# Reading a trench floor from the gas above

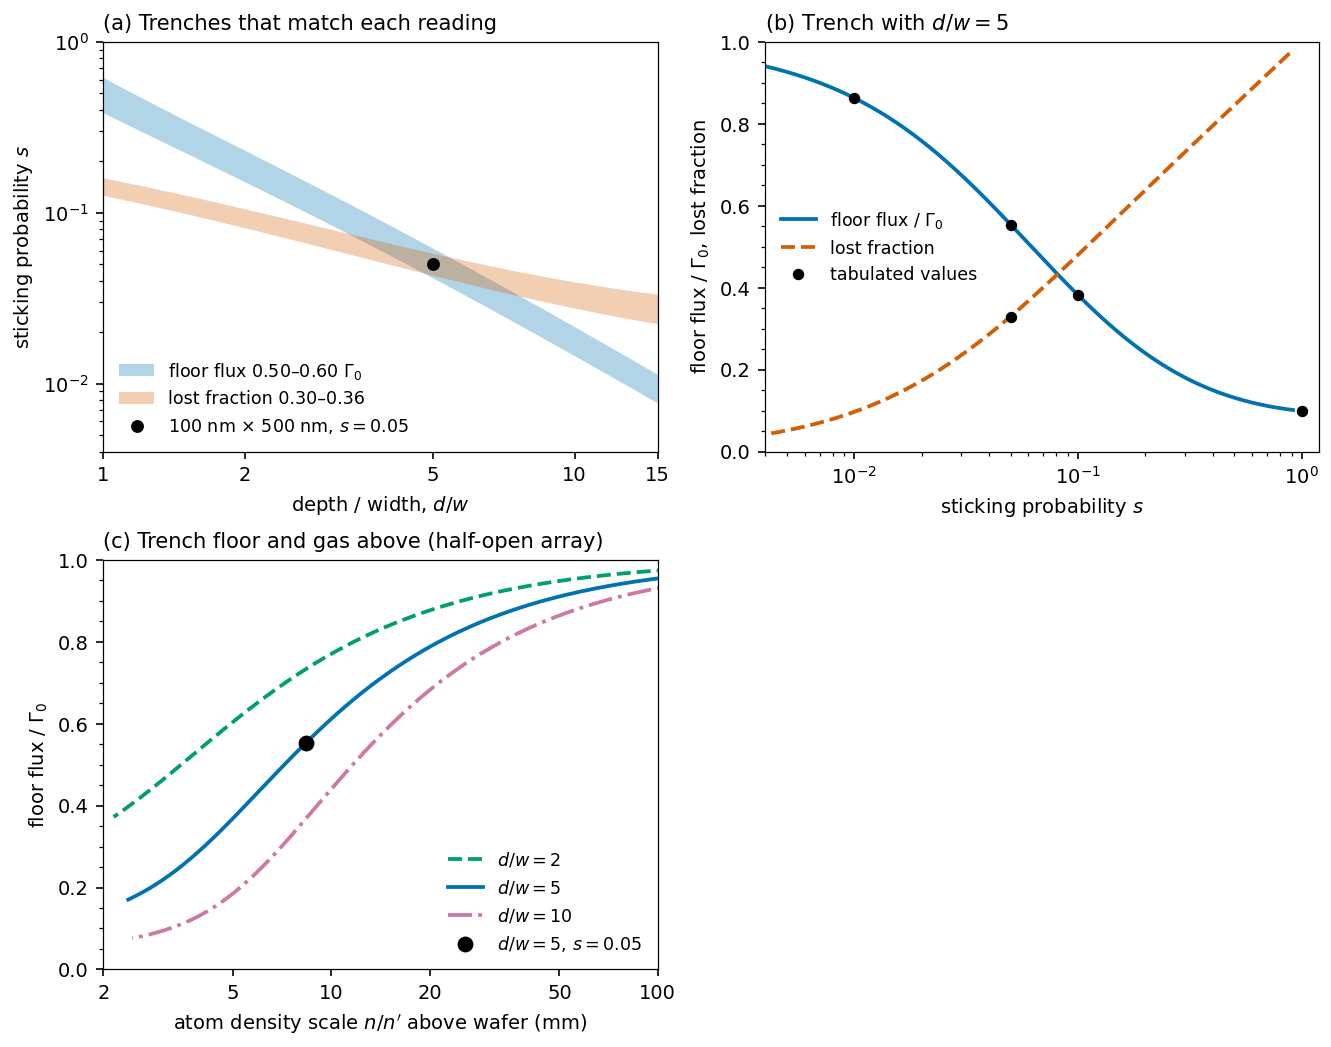

These curves come from a model of nitrogen atoms in long, narrow trenches on a wafer. Each wall or floor hit removes an atom with probability $s$; survivors leave in a random direction that keeps no memory of the arrival. $\Gamma_0$ is the flux onto an open flat surface. The "lost fraction" is the share of entering atoms that never come back out.

**1. In panel (b), how often does an average atom hit the surface when $s=0.05$?**

Each hit removes an atom with probability $s$, so lost fraction = $s\,\times$ mean number of hits. Take the height of the black dot on the dashed curve and divide by 0.05. The result is between six and seven hits per entering atom, including the atoms that escape.

**2. You know neither the depth nor the stickiness of a trench. Why do two readings help so much more than one?**

In panel (a), either band alone allows every depth drawn. Both readings together allow only the overlap, which confines $d/w$ to roughly a factor of two.

The bands cross because the readings sample different places. Many atoms are lost on the upper walls, so extra depth changes the lost fraction less and less, and the orange band flattens. The floor receives only atoms that survive the whole way down, so the blue band keeps falling steeply.

**3. A gas measurement gives a density scale of 20 mm above trenches with $d/w=5$. How sticky are their walls?**

The density scale is the atom density $n$ divided by its upward gradient $n'$. A hungrier wafer needs a steeper gradient to feed it, hence a shorter scale. Panel (c) estimates this link for a diffusing gas whose atoms fly about 1.3 mm between collisions, with trench mouths covering half the wafer and equally sticky flat tops.

Go up from 20 mm to the solid blue curve. Carry that height to the solid curve in panel (b), then drop to the axis: $s$ is a little below 0.02. With that flight distance known, a measurement over millimetres of gas gives the chance of loss in one wall hit.

**4. Two wafers in this gas both show a density scale of 10 mm. One has trenches with $d/w=2$, the other with $d/w=10$. Which has the stickier walls, and which has the better supplied floors?**

Equal scales mean that both wafers remove the same share of arriving atoms. At equal $s$, the deeper trenches would remove more, since they offer more wall. To match the shallow ones, they must therefore have the *smaller* $s$.

Now compare the teal and pink curves at 10 mm. The shallow trenches, with the stickier walls, have the better supplied floors by a wide margin. In the deep ones, gentler walls do not make up for the longer journey. The gas reveals how much the wafer consumes; the trench shape is needed to tell how much reaches the bottom.